\section*{How long must a chamber clean run after the first spot clears?}

\textbf{Question.} I am setting the time of a fluorine clean that removes amorphous silicon from a panel chamber. For my model chamber I assume a nominal film thickness $h_0=800\,\mathrm{nm}$ and a nominal removal rate $R_0=4\,\mathrm{nm/s}$. I also assume that the local thickness lies within $h_0(1\pm d)$ with $d=0.15$, and the local rate within $R_0(1\pm e)$ with $e=0.25$. The two vary independently, and the rate at each spot is constant in time. My endpoint signal marks the moment when the first spot becomes bare, but I am worried about the corners.

What is the worst-case ratio of the last clearing time to the first? Can I use $1+2(d+e)$ for it? And if I can halve one of the two spreads, which should it be?

\bigskip
\textbf{Answer.}

\textbf{Premises.} Let removal begin everywhere at $t=0$, and let each spot clear by thinning at its own rate, without undercutting or flaking. The spreads satisfy $0\le d<1$ and $0\le e<1$. I take ``independently'' to mean that any allowed thickness may occur together with any allowed rate; no probability distribution is involved. All numbers below belong to your model chamber.

\textbf{The bound.} A spot with initial thickness $h$ and rate $R$ has remaining thickness $w(t)=h-Rt$ until it clears at
\begin{equation}
t_c=\frac{h}{R}.
\end{equation}
This time increases with $h$ and decreases with $R$. Every clearing time therefore lies between that of the thinnest, fastest combination and that of the thickest, slowest one:
\begin{equation}
t_-=\frac{h_0(1-d)}{R_0(1+e)}
=\frac{680\,\mathrm{nm}}{5\,\mathrm{nm/s}}
=136.0\,\mathrm{s},
\end{equation}
\begin{equation}
t_+=\frac{h_0(1+d)}{R_0(1-e)}
=\frac{920\,\mathrm{nm}}{3\,\mathrm{nm/s}}
=306.7\,\mathrm{s}.
\end{equation}
Since $t_{\mathrm{first}}\ge t_-$ and $t_{\mathrm{last}}\le t_+$,
\begin{equation}\label{eq:bound}
\frac{t_{\mathrm{last}}}{t_{\mathrm{first}}}\le\rho\equiv\frac{t_+}{t_-}
=\frac{(1+d)(1+e)}{(1-d)(1-e)}=2.255.
\end{equation}
The nominal thickness and rate cancel. Stopping at $\rho\,t_{\mathrm{first}}$ thus clears every spot, whatever $h_0$ and $R_0$ are. The extra time after the signal, as a multiple of $t_{\mathrm{first}}$, is
\begin{equation}\label{eq:over}
\rho-1=\frac{2(d+e)}{(1-d)(1-e)}=1.255,
\end{equation}
because $(1+d)(1+e)-(1-d)(1-e)=2(d+e)$.

\textbf{The corners can reach the bound.} Describe a rectangular coated surface by scaled coordinates $-1\le x,y\le1$, and put $\xi=x^2+y^2-1$. Then $\xi=-1$ at the centre and $\xi=1$ at the four corners. Assume the profiles $h=h_0(1+d\xi)$ and $R=R_0(1-e\xi)$, which respect both bands. With $t_0=h_0/R_0=200\,\mathrm{s}$,
\begin{equation}
t_c=t_0\,\frac{1+d\xi}{1-e\xi},\qquad
\frac{\partial t_c}{\partial\xi}=t_0\,\frac{d+e}{(1-e\xi)^2}>0.
\end{equation}
The centre clears first, at $t_-$, and the corners last, at $t_+$. Equality holds in \eqref{eq:bound}, so no multiplier smaller than $\rho$ covers all the allowed films. In this case the bare centre is exposed to fluorine for $t_+-t_-=170.7\,\mathrm{s}$ while the corners finish.

The same bands also allow a smaller ratio. If the thick corners are instead the fastest spots, $R=R_0(1+e\xi)$, the slope of $t_c$ becomes $t_0(d-e)/(1+e\xi)^2$, which is negative for your data. The corners then clear first, at $184.0\,\mathrm{s}$, and the centre last, at $226.7\,\mathrm{s}$, a ratio of $1.23$. The bands fix the worst case; the actual ratio depends on how thickness and rate are paired.

\textbf{The linear rule.} Expanding \eqref{eq:over} to first order in the spreads gives
\begin{equation}
\rho\approx\rho_1=1+2(d+e)=1.800.
\end{equation}
Subtracting this from the full ratio leaves
\begin{equation}
\rho-\rho_1=\frac{2(d+e)(d+e-de)}{(1-d)(1-e)}=0.455.
\end{equation}
The difference is of second order for small spreads. It is positive unless both spreads vanish, since $d+e-de=d+e(1-d)$. The linear rule therefore stops too early in the worst case.

With thick, slow corners it ends the clean at $\rho_1t_-=244.8\,\mathrm{s}$, which is $61.9\,\mathrm{s}$ before they clear. Using $t_-=t_+/\rho$, the silicon left at each corner has thickness
\begin{equation}
w=h_0(1+d)-R_0(1-e)\,\rho_1t_-
=h_0(1+d)\left(1-\frac{\rho_1}{\rho}\right)
=186\,\mathrm{nm}.
\end{equation}
That is $20.2\,\%$ of the initial corner thickness, so for your spreads use the full ratio \eqref{eq:bound}.

\textbf{Which spread to halve.} The ratio factorises as $\rho=f(d)f(e)$, with $f(z)=(1+z)/(1-z)$. Halving a spread $z$ divides $\rho$ by $G(z)=f(z)/f(z/2)$, and for $0\le z<1$
\begin{equation}
\frac{\mathrm{d}\ln G}{\mathrm{d}z}
=\frac{2}{1-z^2}-\frac{4}{4-z^2}
=\frac{2(2+z^2)}{(1-z^2)(4-z^2)}>0.
\end{equation}
Halving the larger spread therefore lowers $\rho$ more, and here that is the spread of the rate. Halving $d$ gives $\rho=1.937$, whereas halving $e$ gives $\rho=1.739$. With $e$ halved, the worst-case corners clear at $262.9\,\mathrm{s}$, and the time needed after the signal falls from $170.7\,\mathrm{s}$ to $111.7\,\mathrm{s}$.

The full ratio $\rho$ climbs ever further above the linear rule as the rate spread $e$ grows, with the thickness spread held at $d=0.15$. The other two curves show $\rho$ after halving one spread, plotted against the original $e$. They cross at $e=d$, and your $e=0.25$ lies to the right of the crossing, where halving the rate spread gains more.

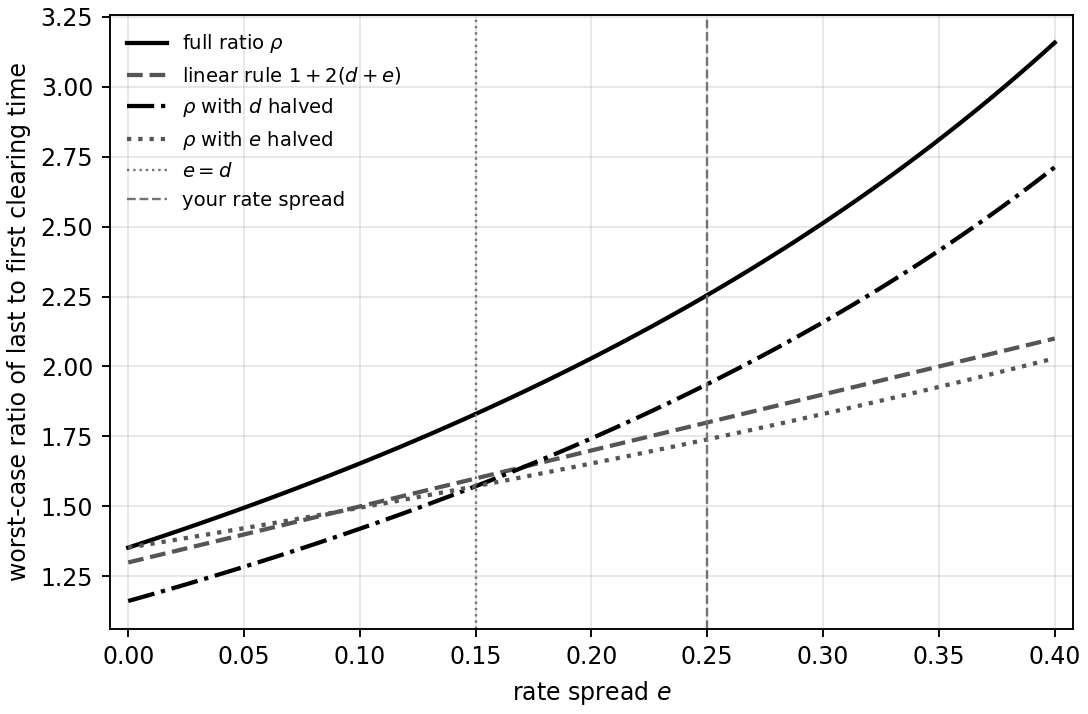

